# Is the grid spacing set by the cutoff alone?

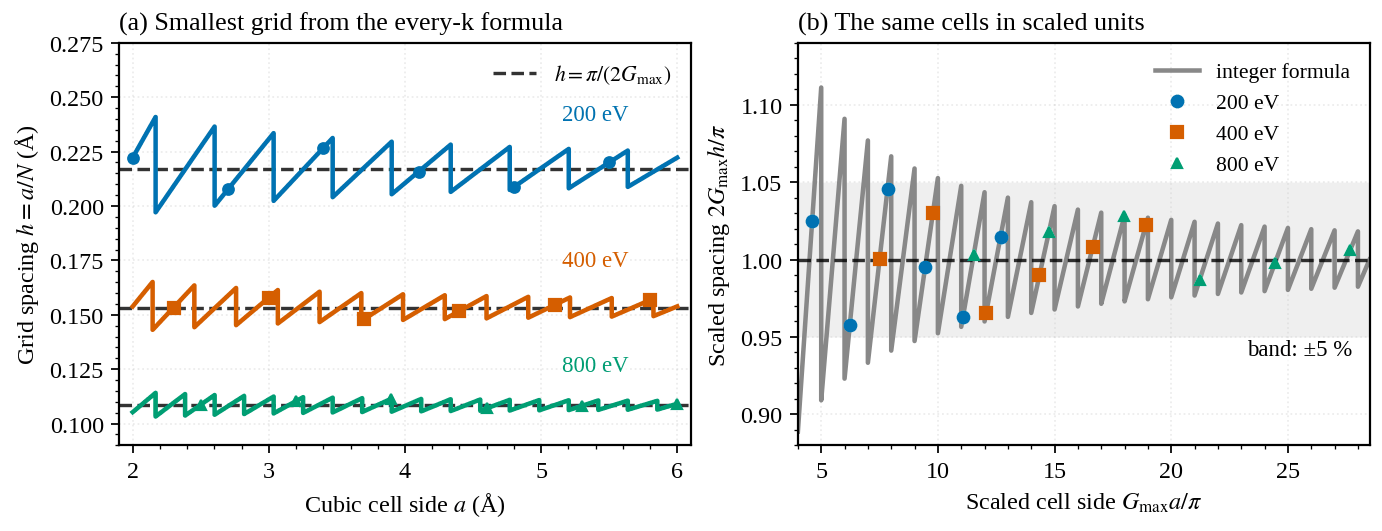

**The claim:** "For plane-wave orbitals, the cutoff energy fixes the FFT grid spacing at $h=\pi/(2G_{\max})$. Eighteen cubic cells at three cutoffs all agree to within 5 %, so the cell size doesn't matter."

Here $G_{\max}$ is the largest wavevector in the orbitals. The density, a product of orbitals, reaches $2G_{\max}$, and the formula gives the spacing that just resolves it.

## Look between the markers

In panel (b), every marker does lie in the grey band. Now follow the grey line at the left: its teeth leave the band both above and below. The marked cells happen to miss those tips. A slightly different cell side could land on one.

The teeth come from counting. A cell of side $a$ needs a whole number of points along each edge. The rule that serves every k-point is

$$N=2\left\lfloor \frac{G_{\max}a}{\pi}\right\rfloor+1,$$

where the brackets mean rounding down. The simple formula asks for $2G_{\max}a/\pi$ points, which is never more than one point away from $N$. The spacing $a/N$ therefore differs from the simple value by at most a fraction $1/N$, reached at the tips of the teeth. One point matters a lot in a small grid and little in a large one.

## Where the simple formula is enough

You can trust the formula to 5 % for any cell side once the tips themselves stay in the band, so once $1/N$ is at most $1/20$. Since $N$ is odd, that means $N\ge21$, or $G_{\max}a/\pi\ge10$. Check this in panel (b): find the last tip that sticks out of the band.

In ordinary lengths, the safe range is $a\ge20h$, with $h$ read from the dashed line in panel (a). At 200 eV that line lies just below 0.22 Å, so every cell side from 4.4 Å up is safe. Do the same for 800 eV, and you'll find that nearly the whole drawn range qualifies.

In smaller cells the simple formula may still land within 5 %, as several blue markers do, but it takes the integer rule to tell you.